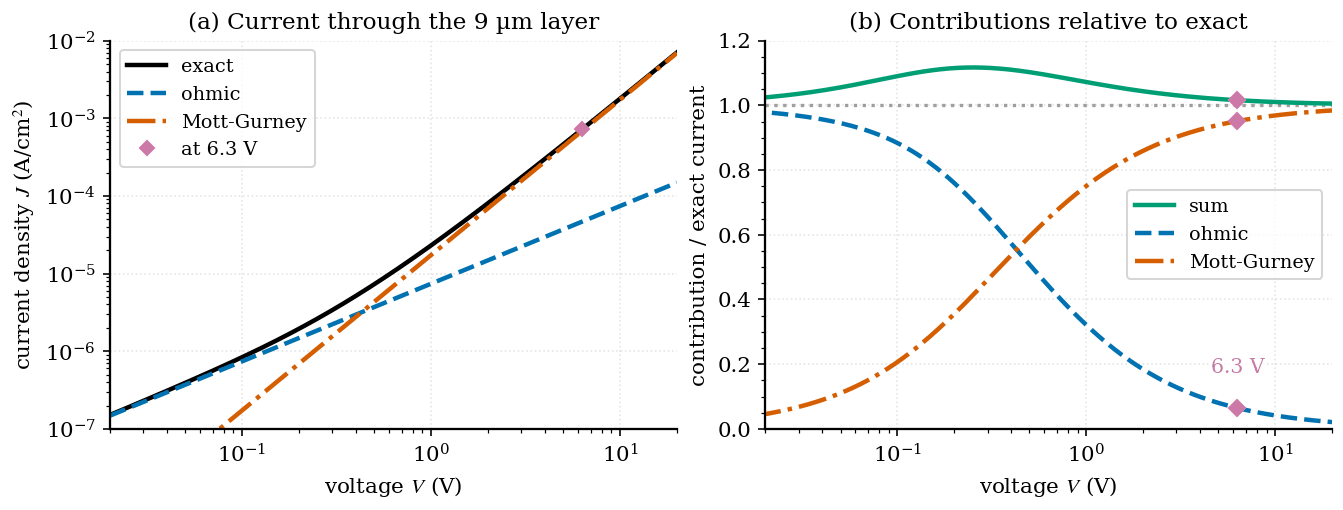

**Marisol:** The changeover is sharp. In (a), blue and orange cross near 0.4 V. Below that, carriers already in the layer give an ohmic current; above it, injected charge takes over, with the Mott-Gurney square law. One law per side.

**Tadesse:** I'd call it broad. Go to 1 V in (b), more than twice the crossing voltage, and read the blue curve.

**Marisol:** Still about a third of the exact current. That isn't negligible.

**Tadesse:** So let "negligible" mean below 0.1. Where does each curve get there?

**Marisol:** Blue near 4 V, orange near 0.04 V. That's a factor of 100: two decades of voltage in which both count. You're right, it's broad.

**Tadesse:** The slopes explain it. One current grows as $V$, the other as $V^2$, so their ratio changes only as $V$. Ten times the voltage shifts the balance just tenfold.

**Marisol:** And inside those two decades, can I simply add them?

**Tadesse:** For an estimate, yes. At the crossing, either law alone gives little more than half the current. The sum errs far less: the top of the teal curve shows its worst excess. That's within this model, with drift only and shallow traps that never fill.

The run behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
